# Spontaneous elongation of strained islands

A strained island lowers its elastic energy by deforming the substrate at its edges, and it pays for those edges with extra surface. The problems below derive from this competition a preferred width and the size at which a square island starts to turn into a wire.

The results rest on these premises:

- The island is rectangular and flat-topped, with a fixed height $h$. Its widths $s$ and $t$ are measured at half height. Each side facet spans a horizontal distance $b$, with $s,t\gg b$.
- The island acts as a thin stressed layer on a flat substrate. Its stress keeps the unrelaxed value $\sigma$, equal in both in-plane directions unless stated otherwise. A height profile $H(x)$ then exerts a tangential force per area $p=\sigma\,dH/dx$.
- The substrate is an isotropic, linearly elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$.
- Every free surface has the energy $\gamma$ per area, and the interface has none. The misfit energy before relaxation is proportional to the volume, does not affect the shape and is left out.
- Each pair of opposite edges has the energy per length of an infinitely long stripe. Corners and the coupling between perpendicular edges are left out, and the volume is $V=hst$.
- The island takes the shape of lowest energy.

Logarithms are natural, and $e$ is their base.

## Problem 1. The elastic energy of two edges

Find the relaxation energy per length of a long stripe of width $w$. Use Flamant's solution for plane strain: a tangential line force $P$ per length at $x=0$ displaces the surface along the force by

$$u(x)=-KP\ln|x|+\text{const},\qquad K=\frac{1-\nu}{\pi\mu}.$$

**Solution.** The slope is $\pm h/b$ on the facets and zero on the top. The two facets therefore carry opposite forces $\pm\sigma h$ per length, each spread evenly over the distance $b$. The net force vanishes, so the constant in $u$ drops out.

By Clapeyron's theorem the substrate stores half of the work $\int pu\,dx$. The net change of energy per length is thus

$$W=-\frac12\int p\,u\,dx=\frac K2\iint p(x)\,p(x')\ln|x-x'|\,dx\,dx'.$$

Pairs of points on the same facet enter with a plus sign, and pairs on opposite facets with a minus sign. Each kind occurs twice, so

$$W=K\sigma^2h^2\left[\langle\ln d\rangle_{\rm same}-\langle\ln d\rangle_{\rm opp}\right],$$

where $d=|x-x'|$ and the brackets denote averages. On one facet $d$ has the probability density $2(b-d)/b^2$, which gives

$$\langle\ln d\rangle_{\rm same}=\ln b-\frac32 .$$

On opposite facets $d=w+\delta$, where $\delta$ is distributed symmetrically about zero with $\langle\delta^2\rangle=b^2/6$. Expanding the logarithm gives

$$\langle\ln d\rangle_{\rm opp}=\ln w-\frac{b^2}{12w^2}+\dots$$

For $w\gg b$ we keep the leading term:

$$W=-K\sigma^2h^2\ln\frac{w}{w_0},\qquad w_0=b\,e^{-3/2}.$$

The stress enters as a square, so tension and compression give the same relaxation.

## Problem 2. The energy per volume

Add the cost of the facets and show that the energy per volume is a sum of two terms, one for each width.

**Solution.** A facet of slant width $\sqrt{h^2+b^2}$ replaces a flat strip of width $b$. An edge therefore costs

$$\lambda=\gamma\left(\sqrt{h^2+b^2}-b\right)$$

per length. The two edges of length $s$ lie a distance $t$ apart, and the two of length $t$ lie a distance $s$ apart. The energy of the island is

$$E=2\lambda(s+t)-K\sigma^2h^2\left(s\ln\frac{t}{w_0}+t\ln\frac{s}{w_0}\right).$$

Dividing by $V=hst$ gives

$$U\equiv\frac EV=f(s)+f(t),\qquad f(w)=\frac{g-c\ln(w/w_0)}{w},$$

with

$$g=\frac{2\lambda}{h},\qquad c=K\sigma^2h .$$

Both $g$ and $c$ are positive energies per area. The first measures the cost of the edges, the second the strength of the relaxation.

## Problem 3. The optimal width

Find the widths that minimise $U$ when the volume is free to vary.

**Solution.** The two terms are then minimised separately. The derivative is

$$f'(w)=\frac{c\ln(w/w_0)-g-c}{w^2}=\frac{c}{w^2}\ln\frac{w}{w_m},$$

where

$$\boxed{w_m=w_0\exp\left(1+\frac gc\right)}$$

The derivative is negative below $w_m$ and positive above it, so $w_m$ is the global minimum. Eliminating $w_0$ gives

$$f(w)=-\frac cw\left(1+\ln\frac{w}{w_m}\right),\qquad f(w_m)=-\frac{c}{w_m}.$$

The island of lowest energy per volume is a square of side $w_m$. Since $c\propto\sigma^2$, this width responds to the stress as

$$\frac{d\ln w_m}{d\ln|\sigma|}=-\frac{2g}{c}.$$

## Problem 4. Where the square loses stability

A single island keeps collecting material at fixed height, so its area $A=st=L^2$ is prescribed at each moment. Up to what side $L$ is the square stable?

**Solution.** Write

$$s=Le^{\eta},\qquad t=Le^{-\eta},\qquad \ell=\ln\frac{L}{w_m}.$$

The elongation $\eta$ changes the shape at constant area, and $\eta=0$ is the square. With the form of $f$ from Problem 3,

$$U=-\frac cL\left[e^{-\eta}(1+\ell+\eta)+e^{\eta}(1+\ell-\eta)\right],$$

or

$$U=-\frac{2c}{L}\left[(1+\ell)\cosh\eta-\eta\sinh\eta\right].$$

The expansion about the square is

$$U=\frac{2c}{L}\left[-(1+\ell)+\frac{1-\ell}{2}\,\eta^2+\frac{3-\ell}{24}\,\eta^4+\dots\right].$$

The quadratic term changes sign at $\ell=1$. The square is a minimum below, and a maximum above, the critical side

$$\boxed{L_c=e\,w_m}$$

The corresponding area is $e^2w_m^2$. The ratio $L_c/w_m$ is independent of $g$, $c$ and $w_0$.

## Problem 5. From square to wire

Find the shape beyond $L_c$, its limit at large area and the energy gained over the square.

**Solution.** The derivative at fixed area is

$$\frac{dU}{d\eta}=\frac{2c}{L}\,\sinh\eta\,\left(\eta\coth\eta-\ell\right).$$

For $\eta>0$ the function $\eta\coth\eta$ rises from 1 without bound, because its derivative $(\sinh2\eta-2\eta)/(2\sinh^2\eta)$ is positive. For $\ell\le1$ the square is therefore the global minimum. For $\ell>1$ there are two minima $\pm\eta$, fixed by

$$\eta\coth\eta=\ell .$$

They have equal energy and describe the same rectangle in two perpendicular orientations. Near the threshold $\eta\coth\eta\approx1+\eta^2/3$, so $|\eta|\approx\sqrt{3(\ell-1)}$. The elongation starts continuously and without a barrier.

Take $s>t$ and introduce the aspect ratio $r=s/t=e^{2\eta}$. Then

$$\ln\frac{t}{w_m}=\ell-\eta=\eta(\coth\eta-1)=\frac{\ln r}{r-1},$$

which gives

$$t=w_m\,r^{1/(r-1)},\qquad s=w_m\,r^{r/(r-1)}.$$

The quotient $\ln r/(r-1)$ is the slope of a chord of the concave logarithm, and it falls from 1 to 0 as $r$ goes from 1 to infinity. The growing island thus becomes **narrower**. Its width falls from $e\,w_m$ towards $w_m$, while its length approaches $A/w_m$.

Inserting $\ell=\eta\coth\eta$ into $U$ gives $U=-(2c/L)(\cosh\eta+\eta/\sinh\eta)$. The rectangle lies below the square of equal volume by

$$\Delta E=2chL\left(\cosh\eta+\frac{\eta}{\sinh\eta}-1-\ell\right).$$

## Problem 6. A model of erbium disilicide on Si(001)

Represent an erbium disilicide island by these assumed parameters: height $h$ = 1 nm, facet span $b$ = 2 nm, stress magnitude $|\sigma|$ = 8 GPa and surface energy $\gamma$ = 1 J/m². The results are those of this model, not properties of the silicide.

For silicon use the compiled values (Oses 2018) $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa, made isotropic by the Voigt average.

(a) Find $w_m$ and $L_c$.

(b) Follow the shape during growth, and find it at the area $A$ = 5000 nm².

(c) Repeat for that area, assuming instead that the stress acts across the width $t$ and vanishes along the length $s$.

**Solution.** (a) The Voigt shear modulus, the bulk modulus $B$ and the Poisson ratio are

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)}.$$

They give $\mu$ = 68.0 GPa and $\nu$ = 0.218. Problems 1 and 2 then yield $w_0$ = 0.446 nm, $g$ = 0.472 J/m² and $c$ = 0.234 J/m².

The optimal width is $w_m$ = **9.11 nm**, and the square loses stability at $L_c$ = **24.8 nm**. At $w_m$ the term $b^2/(12w^2)$ dropped in Problem 1 is 0.0040, beside the retained logarithm of 3.02. A small relative rise in the stress lowers $w_m$ by 4.03 times that relative amount.

(b) The formulas of Problem 5 give this sequence:

| Aspect ratio $r$ | Area (nm²) | Width $t$ (nm) | Length $s$ (nm) |
|---|---|---|---|
| 1 (threshold) | 613 | 24.8 | 24.8 |
| 2 | 663 | 18.2 | 36.4 |
| 5 | 927 | 13.6 | 68.1 |
| 20 | 2270 | 10.7 | 213 |
| 100 | 9100 | 9.54 | 954 |

At the prescribed area $L$ = 70.7 nm and $\ell$ = 2.05, which is beyond the threshold. The root of $\eta\coth\eta=\ell$ is $\eta$ = 1.97. The island is a wire 9.85 nm wide and 508 nm long, lying 242 eV below the square. Its two orientations have equal energy, so the elongation breaks the symmetry spontaneously.

(c) The end facets now carry no force, and $U=f(t)+g/s$. At the square shape,

$$\left.\frac{dU}{d\eta}\right|_{\eta=0}=-\frac cL\left(\ln\frac{L}{w_0}-1\right).$$

This is negative for every $L>b$, since $e\,w_0=b\,e^{-1/2}<b$. The island therefore elongates along the unstressed direction without a threshold. Setting $s=A/t$ and $dU/dt=0$ gives

$$\frac{c}{t^2}\ln\frac{w_m}{t}=\frac gA .$$

The left side falls from infinity to zero as $t$ rises to $w_m$, and it is negative beyond. There is thus one root, which approaches $w_m$ from below as the area grows. At the prescribed area the wire is 8.83 nm wide and 567 nm long.

With equal stresses the model wire takes either of two orientations once its side passes $e\,w_m$, whereas with stress in one direction its orientation is fixed from the start. In both cases further growth adds length while the width tends to $w_m$ = 9.11 nm.

The plot below follows the length $s$ and the width $t$ of the model island as its area grows, with $h$ = 1 nm, $b$ = 2 nm, $|\sigma|$ = 8 GPa and $\gamma$ = 1 J/m² held fixed. With equal stresses the two sides coincide up to $A=L_c^2$ = 613 nm², where they split and the width begins to fall towards $w_m$. With stress in one direction the island is elongated throughout, and its width rises towards $w_m$ from below.

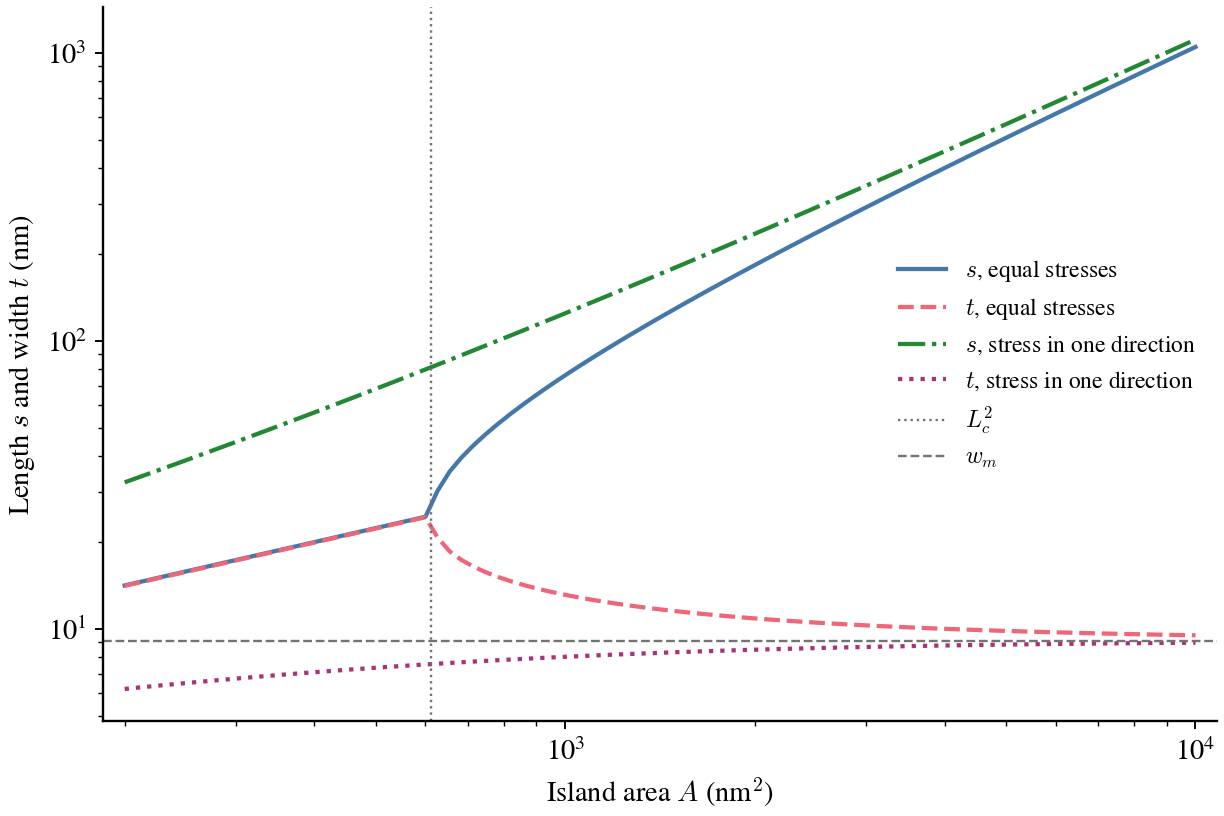

